\section{Growth rate with a falling melt level}

A Czochralski crystal lengthens at the speed with which its freezing interface moves relative to the solid. This speed equals the pull speed when the interface stands still in the laboratory. Freezing consumes melt, so in a stationary crucible the melt level sinks and takes the interface with it. The growth rate then differs from the pull rate by a factor that follows from geometry and conservation of mass. The same two ingredients give the crucible lift that holds the level fixed.

\subsection{Premises and conventions}

Heights are measured in the laboratory frame and are positive upwards. All velocities below are vertical and positive upwards, except the growth rate $v_g$, which is positive when the crystal gets longer.

\begin{enumerate}
\item The crystal body is a cylinder of constant radius $R$. It is rigid, has the uniform density $\rho_s$, and moves with the pull velocity $v_p>0$.
\item The melt has the uniform density $\rho_l$. Its level lies in the part of the crucible that is a vertical cylinder of inner radius $R_c>R$. The bottom of the crucible below that part may have any fixed shape.
\item The crucible moves with the lift velocity $v_c$. A stationary crucible has $v_c=0$.
\item The meniscus height $h$ is constant. The free melt surface and the freezing interface keep their shapes and move up or down together.
\item Mass leaves the melt by freezing onto the crystal and in no other way. There is no feed, no evaporation and no exchange with the crucible wall.
\end{enumerate}

The melt level is a horizontal plane attached to the flat part of the free surface, at the laboratory height $z_m$. The crucible has a reference mark at height $z_c$, and the level stands at $H=z_m-z_c$ above this mark. The interface is located by the line where crystal, melt and gas meet, at height $z_i=z_m+h$. The laboratory velocity of the level is
\begin{equation}
u=\frac{dz_m}{dt}.
\label{eq:u}
\end{equation}
A falling level has $u<0$.

\subsection{Step 1: kinematics of the interface}

Choose a mark in the crystal body at height $z_s$. Because the crystal is rigid, $dz_s/dt=v_p$. The length of crystal between the mark and the interface line is $L=z_s-z_i$, and the growth rate is the rate at which this length increases:
\begin{equation}
v_g=\frac{dL}{dt}=v_p-\frac{dz_i}{dt}.
\label{eq:vgdef}
\end{equation}
Since $z_i=z_m+h$ with constant $h$, the interface line moves with the level, so that $dz_i/dt=u$. Hence
\begin{equation}
v_g=v_p-u .
\label{eq:kin}
\end{equation}
A falling level increases the growth rate at a given pull rate, because the interface retreats downwards while the solid moves upwards.

\subsection{Step 2: mass gained by the crystal}

The interface may be curved. Let $V_i$ be the signed volume between the interface and the horizontal plane through its edge, counted positive where solid extends below that plane. The solid volume below the mark is
\begin{equation}
V_s=\pi R^2L+V_i .
\label{eq:vs}
\end{equation}
The interface keeps its shape, so $V_i$ is constant. The solid above the mark does not change either. The crystal therefore gains mass at the rate
\begin{equation}
\frac{dm_s}{dt}=\rho_s\pi R^2v_g .
\label{eq:ms}
\end{equation}
The curvature of the interface has dropped out.

\subsection{Step 3: mass lost by the melt}

Let the cylindrical part of the crucible begin at the height $H_b$ above the crucible mark, and let $V_b$ be the crucible volume below it. The melt volume is
\begin{equation}
V_l=V_b+\pi R_c^2(H-H_b)+V_m .
\label{eq:vl}
\end{equation}
Here $V_m$ is the signed difference between the real melt volume and the volume that would be filled up to the level plane. It contains the meniscus raised under the crystal, the effect of a curved interface, and the small meniscus at the crucible wall. Melt above the plane counts as positive, and space below the plane that melt does not fill counts as negative.

All surfaces that bound $V_m$ keep their shapes and move with the level, and the crucible has the same cross-section at every height concerned. Thus $V_m$ is constant, as are $V_b$ and $H_b$. Differentiation gives
\begin{equation}
\frac{dm_l}{dt}=\rho_l\pi R_c^2\frac{dH}{dt}.
\label{eq:ml}
\end{equation}
The area in this equation is the full crucible area $\pi R_c^2$, not the annular area $\pi(R_c^2-R^2)$. The reason is that the melt continues beneath the crystal, and its upper boundary there moves down together with the free surface.

\subsection{Step 4: conservation of mass}

By the last premise, $dm_s/dt+dm_l/dt=0$. Inserting Eqs.~\eqref{eq:ms} and \eqref{eq:ml} and dividing by $\rho_l\pi R_c^2$ gives
\begin{equation}
\frac{dH}{dt}=-\beta v_g,\qquad
\beta=\frac{\rho_sR^2}{\rho_lR_c^2}.
\label{eq:beta}
\end{equation}
The dimensionless number $\beta$ is the fall of the level relative to the crucible per unit length of crystal grown. We take $\beta<1$, which means that a unit length of crystal has less mass than a unit depth of melt in the crucible.

The level in the laboratory is $z_m=z_c+H$, and the crucible mark moves with $dz_c/dt=v_c$. Therefore
\begin{equation}
u=v_c-\beta v_g .
\label{eq:level}
\end{equation}
The first term carries the melt upwards with the crucible. The second is the fall due to freezing.

\subsection{Step 5: solution for growth rate and level velocity}

Equations~\eqref{eq:kin} and \eqref{eq:level} are two linear equations for the two unknowns $v_g$ and $u$. Substituting the second into the first gives
\begin{equation}
v_g=v_p-v_c+\beta v_g .
\label{eq:implicit}
\end{equation}
The growth rate appears on both sides because faster growth lowers the level faster, and a faster fall of the level raises the growth rate. Collecting terms and dividing by $1-\beta>0$,
\begin{equation}
v_g=\frac{v_p-v_c}{1-\beta}.
\label{eq:general}
\end{equation}
The level velocity follows from $u=v_p-v_g$:
\begin{equation}
u=\frac{(1-\beta)v_p-v_p+v_c}{1-\beta}
=\frac{v_c-\beta v_p}{1-\beta}.
\label{eq:ugeneral}
\end{equation}
The crystal grows when $v_p>v_c$. The derivation used instantaneous rates, so both formulas also hold when $v_p$ and $v_c$ change with time, as long as the premises are met.

\subsection{Two modes of operation}

\paragraph{Stationary crucible.} Setting $v_c=0$ in Eqs.~\eqref{eq:general} and \eqref{eq:ugeneral} gives
\begin{equation}
\boxed{\,v_g=\frac{v_p}{1-\rho_sR^2/(\rho_lR_c^2)}\,},
\qquad u=-\frac{\beta v_p}{1-\beta}.
\label{eq:stationary}
\end{equation}
The crystal grows faster than it is pulled. To obtain a desired growth rate $v_g$ in this mode, the pull rate is set to $(1-\beta)v_g$.

\paragraph{Fixed melt level.} Setting $u=0$ in Eq.~\eqref{eq:ugeneral} gives
\begin{equation}
\boxed{\,v_c=\beta v_p=v_p\,\frac{\rho_sR^2}{\rho_lR_c^2}\,},
\qquad v_g=v_p .
\label{eq:fixed}
\end{equation}
The growth rate now equals the pull rate, and the lift replaces the depth of melt that freezing removes.

\subsection{Reading the factor as a feedback}

Equation~\eqref{eq:implicit} with $v_c=0$ can be solved by iteration. Start from $v^{(0)}=v_p$, the growth rate for a level at rest. This growth lowers the level at the rate $\beta v_p$, which must be added to the growth rate. The addition lowers the level further, by $\beta^2v_p$, and so on. After $k$ corrections,
\begin{equation}
v^{(k)}=v_p\sum_{n=0}^{k}\beta^n .
\label{eq:series}
\end{equation}
For $0<\beta<1$ this geometric series converges to $v_p/(1-\beta)$, in agreement with Eq.~\eqref{eq:stationary}. Stopping after the first correction gives $v_p(1+\beta)$, which lies below the full result because all later terms are positive.

How closely do the first corrections approach the full growth rate as $\beta$ increases? The figure shows $v_g/v_p$ for a stationary crucible, $v_c=0$, together with $v^{(k)}/v_p$ after one and two corrections. The three curves merge at small $\beta$, but the full result rises increasingly above both sums as $\beta$ grows, and the second correction closes only part of the gap left by the first.

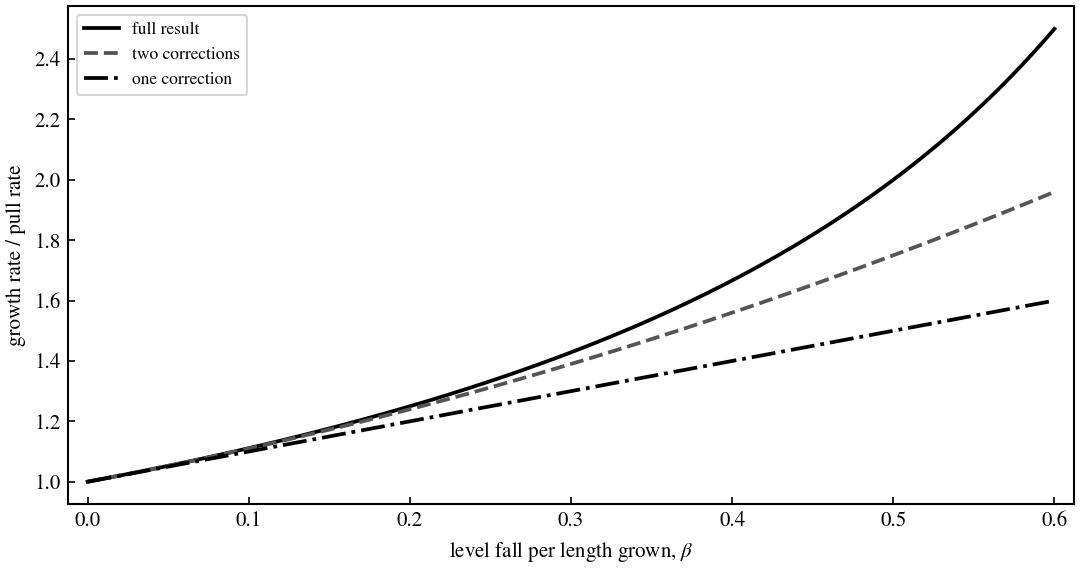

\subsection{Consequences for control}

\paragraph{Error in the lift.} Let the lift differ from its correct value by $\delta$, so that $v_c=\beta v_p+\delta$. Equations~\eqref{eq:general} and \eqref{eq:ugeneral} become
\begin{equation}
u=\frac{\delta}{1-\beta},\qquad
v_g=v_p-\frac{\delta}{1-\beta}.
\label{eq:error}
\end{equation}
The level drifts faster than the lift error itself. An excess lift raises the level and slows growth, so less melt is consumed and the level rises further than the excess lift alone would carry it.

\paragraph{A tempting wrong lift.} Suppose that the fall rate is measured with a stationary crucible, and that the crucible is then lifted at this measured rate, $v_c=\beta v_p/(1-\beta)$, with $v_p$ unchanged. The excess over the correct lift is
\begin{equation}
\delta=\frac{\beta v_p}{1-\beta}-\beta v_p=\frac{\beta^2v_p}{1-\beta},
\label{eq:wrongdelta}
\end{equation}
and Eq.~\eqref{eq:error} gives
\begin{equation}
u=\frac{\beta^2v_p}{(1-\beta)^2}>0 .
\label{eq:wrong}
\end{equation}
The level rises. The measured fall belonged to the faster growth in the stationary crucible, while growth at a fixed level is slower and consumes less melt.

\paragraph{Error in the radius.} If the lift is computed with a radius $R_0$ instead of the true radius $R$, it equals $\beta_0v_p$ with $\beta_0=\beta R_0^2/R^2$. Then $\delta=(\beta_0-\beta)v_p$, and
\begin{equation}
u=\frac{\beta_0-\beta}{1-\beta}\,v_p .
\label{eq:radius}
\end{equation}
A programmed radius that is too large makes the level rise, and one that is too small makes it fall.

\paragraph{Latent heat.} Let freezing of unit mass release the heat $\ell$. By Eq.~\eqref{eq:ms}, the interface releases the power
\begin{equation}
P=\ell\rho_s\pi R^2v_g .
\label{eq:heat}
\end{equation}
The latent-heat term in the heat balance is therefore set by the growth rate, not the pull rate. At the same $v_p$, the latent power with a stationary crucible is $1/(1-\beta)$ times that with a fixed level.

\subsection{Lengths over a finite time}

With constant $\beta$, Eq.~\eqref{eq:general} can be integrated over time. Let $S$ be the upward travel of the seed and $C$ that of the crucible during the growth of the body. The body length grown is
\begin{equation}
\Delta L=\frac{S-C}{1-\beta}.
\label{eq:length}
\end{equation}
Equation~\eqref{eq:beta} gives the depth of melt consumed, measured relative to the crucible:
\begin{equation}
D=\beta\,\Delta L .
\label{eq:depth}
\end{equation}
For a stationary crucible, $C=0$ and $\Delta L=S+D$. The new crystal length is the seed travel plus the descent of the interface. For a fixed level, $C=D=\beta S$ and $\Delta L=S$.

\subsection{Numerical illustration}

Consider a model silicon puller with a crystal of diameter 300 mm in a crucible of inner diameter 800 mm. The densities are assumed to be $\rho_s=$ 2.3 g/cm$^3$ for the solid and $\rho_l=$ 2.5 g/cm$^3$ for the melt, so the results below are those of the model. The pull rate is 15 $\mu$m/s. The ratio of radii equals the ratio of diameters, and Eq.~\eqref{eq:beta} gives
\begin{equation}
\beta=0.1294.
\end{equation}
With a stationary crucible, the growth rate is 1.149 times the pull rate. The table compares this mode with the correct lift and with the wrong lift of Eq.~\eqref{eq:wrong}. All entries are in $\mu$m/s.

\begin{center}
\begin{tabular}{lccc}
Mode & $v_c$ & $v_g$ & $u$\\
\hline
Stationary crucible & 0 & 17.2 & $-$2.23\\
Fixed level & 1.94 & 15 & 0\\
Lift at measured fall rate & 2.23 & 14.7 & 0.331
\end{tabular}
\end{center}

Now let the seed travel 1000 mm while the body grows. With the stationary crucible, the body gains 1149 mm in length and the level falls by 149 mm. The crystal gains 187 kg, equal to the mass of the melt layer that has disappeared. With the level held fixed, the same seed travel gives a body length of 1000 mm, and the crucible must rise by 129 mm.